**Does the pressure-gradient field heat isothermal electrons?**

Dear colleague,

If the electron temperature is uniform in space and constant in time, the pressure-gradient field does no net work on the electrons over a periodic RF cycle in a model without ionisation or electron loss. Here is the argument as a problem with numbers, followed by what a small temporal modulation would change.

## Problem

An argon-fed capacitive discharge runs at 5 mTorr and $f=$ 13.56 MHz. The temperature readings are represented by one value, $T=k_BT_e=$ 3 eV, throughout the electron gas. I write $T$ as an energy.

The model is one-dimensional, with the midplane at $x=0$. Its assumed parameters are:

- a fixed ion density $n_i=n_0\cos(x/\ell)$, with $n_0=$ 5 × 10⁹ cm$^{-3}$ and $\ell=$ 2 cm;
- electrodes at $x=\pm d$, with $d=$ 2.6 cm;
- an electron column $2\sigma n_0\ell$ per unit area, centred on the midplane at $\omega t=0$, with $\sigma=$ 0.9;
- an electron flux $\Gamma=n_0\ell b\,\omega\cos\omega t$ in the bulk, with $b=$ 0.05 and $\omega=2\pi f$.

The electrons have density $n=n_i$ between two moving sheath edges and are absent outside them. The edges are the limit of thin, continuous fronts. There is no ionisation, no electron loss at the electrodes and no collisional momentum transfer. The gas pressure identifies the operating point and enters no formula below.

Find the work rate of the pressure-gradient field per unit electrode area

1. at $\omega t=\pi/4$ and $\omega t=3\pi/4$, with $T$ constant;
2. averaged over a cycle, with $T$ constant;
3. averaged over a cycle, if the temperature stays uniform in space but varies as $T(t)=T[1-\epsilon\sin2\omega t]$, with an assumed $\epsilon=$ 0.02.

## Solution

**The work rate.** For electrons of charge $-e$, velocity $u$ and scalar pressure $p=nT$, momentum balance reads

$$m_en\left(\frac{\partial u}{\partial t}+u\frac{\partial u}{\partial x}\right)=-enE-\frac{\partial p}{\partial x}.$$

The part of $E$ that balances the pressure gradient is

$$E_p=-\frac{1}{en}\frac{\partial p}{\partial x}.$$

It delivers the power density $-enuE_p=u\,\partial p/\partial x$ to the electrons. Positive values mean energy given to them. With $T$ uniform in space, the power per unit area is

$$P(t)=T\int u\,\frac{\partial n}{\partial x}\,dx .$$

**Why it averages to zero.** Let $n_r$ be a constant reference density. Continuity, $\partial n/\partial t=-\partial(nu)/\partial x$, gives

$$\frac{\partial}{\partial t}\left[n\ln\frac{n}{n_r}-n\right]=-\ln\frac{n}{n_r}\,\frac{\partial(nu)}{\partial x}
=u\frac{\partial n}{\partial x}-\frac{\partial}{\partial x}\left[nu\ln\frac{n}{n_r}\right].$$

Integrate across the gap. At the outer side of each front $n\to0$ with $u$ bounded, so $nu\ln(n/n_r)\to0$ and the last term drops out. The electron number $\int n\,dx$ is constant, so

$$P(t)=T\,\frac{dS}{dt},\qquad S=\int n\ln\frac{n}{n_r}\,dx .$$

For a periodic density, $S$ returns to its initial value after each cycle. With $T$ constant in time,

$$\boxed{\langle P\rangle=T\,\langle dS/dt\rangle=0.}$$

Under these premises, net pressure heating therefore requires a temperature that varies in space or time.

**The moving edges.** In the bulk $\partial n/\partial t=0$, so $\Gamma$ is the same at every position there. Each edge $s_\pm$ moves with the electrons, $n_i(s_\pm)\,ds_\pm/dt=\Gamma$. Integration with the given column, whose edges are symmetric about the midplane at $\omega t=0$, yields

$$\sin(s_\pm/\ell)=b\sin\omega t\pm\sigma .$$

The largest excursion is $\ell\arcsin(\sigma+b)=$ 2.51 cm, which is less than $d$, so the edges stay clear of the electrodes.

As the fronts become thin, their contribution to $S$ vanishes, leaving $S=\int_{s_-}^{s_+}n_i\ln(n_i/n_r)\,dx$. Differentiating the limits gives

$$P=T\,\Gamma\,\ln\frac{n_i(s_+)}{n_i(s_-)} .$$

Since $n_i(s_\pm)=n_0\sqrt{1-(b\sin\omega t\pm\sigma)^2}$, the logarithm separates into

$$\ln\frac{n_i(s_+)}{n_i(s_-)}=\operatorname{artanh}(k_2\sin\omega t)-\operatorname{artanh}(k_1\sin\omega t),$$

$$k_1=\frac{b}{1-\sigma},\qquad k_2=\frac{b}{1+\sigma}.$$

**Part 1.** The scales are

- $\omega=$ 8.52 × 10⁷ s$^{-1}$;
- $\Gamma_0=n_0\ell b\omega=$ 4.26 × 10²⁰ m$^{-2}$ s$^{-1}$;
- $T\Gamma_0=$ 205 W m$^{-2}$, with $T$ converted to joules.

The coefficients are $k_1=$ 0.500 and $k_2=$ 0.0263. At $\omega t=\pi/4$,

$$P=\frac{T\Gamma_0}{\sqrt2}\left[\operatorname{artanh}\frac{k_2}{\sqrt2}-\operatorname{artanh}\frac{k_1}{\sqrt2}\right],$$

which is −50.8 W m$^{-2}$. At $\omega t=3\pi/4$ the sine is unchanged and the cosine reverses, so $P=$ 50.8 W m$^{-2}$. The field takes energy from the electrons at the first phase and gives back the same power at the second.

**Part 2.** The cycle average is $\langle P\rangle=0$ W m$^{-2}$. The explicit formula agrees: replacing $\omega t$ by $\pi-\omega t$ reverses $P$, so the contributions cancel in pairs.

The cancellation in pairs is visible in $P$ over one cycle, plotted for constant $T=$ 3 eV, with $f=$ 13.56 MHz, $n_0=$ 5 × 10⁹ cm$^{-3}$, $\ell=$ 2 cm, $\sigma=$ 0.9 and $b=$ 0.05 held fixed. Each interval in which the electrons lose energy is followed by its mirror image with the opposite sign, so the areas below and above the zero line are equal. The two phases of part 1 are one such pair.

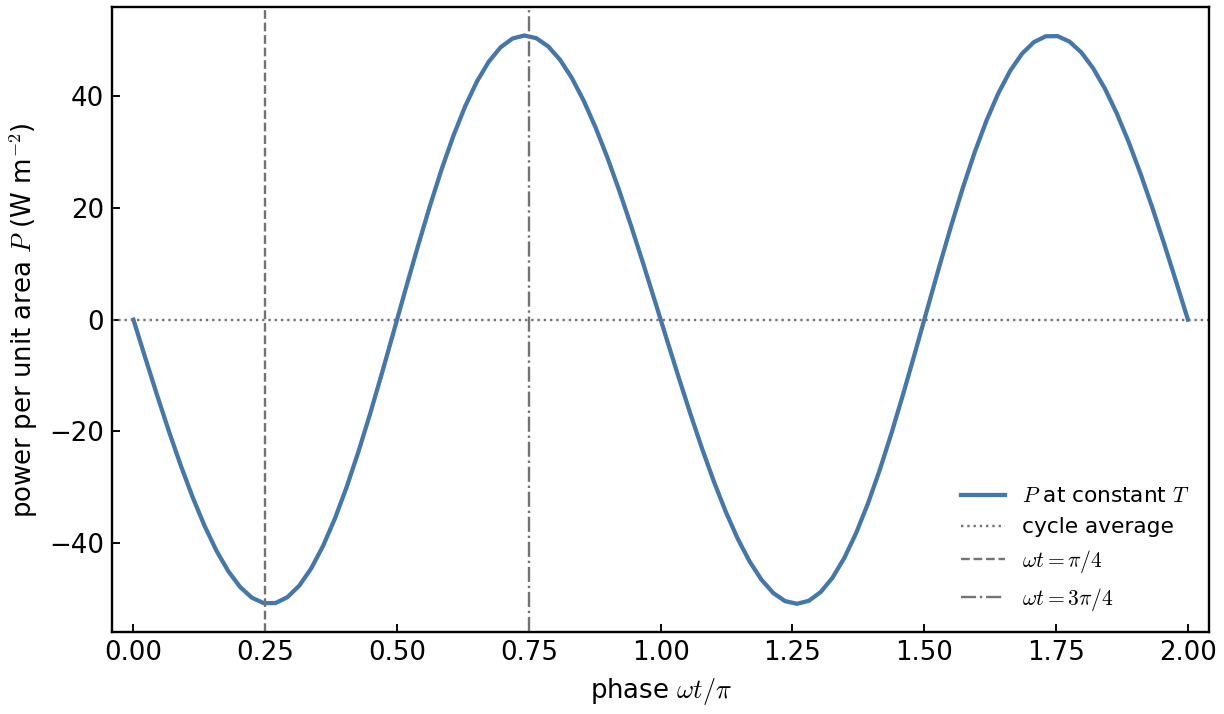

**Part 3.** Because $T(t)$ is still uniform in space, $P=T(t)\,dS/dt$ holds at each instant. The constant part of $T(t)$ contributes nothing. The modulation leaves

$$\langle P\rangle=\epsilon\,T\Gamma_0\,[G(k_1)-G(k_2)],$$

$$G(k)=\left\langle2\sin\phi\cos^2\phi\,\operatorname{artanh}(k\sin\phi)\right\rangle,\qquad \phi=\omega t .$$

To evaluate $G$, differentiate with respect to $k$ and set $q=\sqrt{1-k^2}$. The integrand separates through

$$\frac{\sin^2\phi\cos^2\phi}{1-k^2\sin^2\phi}=\frac{\sin^2\phi}{k^2}+\frac{q^2}{k^4}-\frac{q^2}{k^4(1-k^2\sin^2\phi)} .$$

With $\langle\sin^2\phi\rangle=1/2$ and $\langle(1-k^2\sin^2\phi)^{-1}\rangle=1/q$,

$$\frac{dG}{dk}=\frac{(1-q)^2}{k^4}=\frac{1}{(1+q)^2}.$$

Now put $k=\sin\alpha$ and $\tau=\tan(\alpha/2)=k/(1+q)$. Then $dG=\tfrac12(1-\tau^2)\,d\tau$, and $G(0)=0$ gives

$$G(k)=\frac{\tau}{2}-\frac{\tau^3}{6}.$$

The values are $G(k_1)=$ 0.131 and $G(k_2)=$ 0.00658. Hence

$$\langle P\rangle=\epsilon\,T\Gamma_0[G(k_1)-G(k_2)],$$

or **0.509 W m$^{-2}$** of net heating in this model.

## What this means for your measurement

A single time-averaged temperature cannot distinguish part 2 from part 3, because both have the same mean $T$. The phase of the modulation matters too. Changing $-\epsilon\sin2\omega t$ to $+\epsilon\sin2\omega t$ reverses the net work and gives cooling. Changing it to $\epsilon\cos2\omega t$ gives zero, because that factor is unchanged under $\omega t\to\pi-\omega t$ while $dS/dt$ reverses. In this model, temperature variation is thus necessary for net pressure heating, but not sufficient. To determine the net work in this model, you need the temperature resolved within the RF cycle, including its phase relative to the electron flux.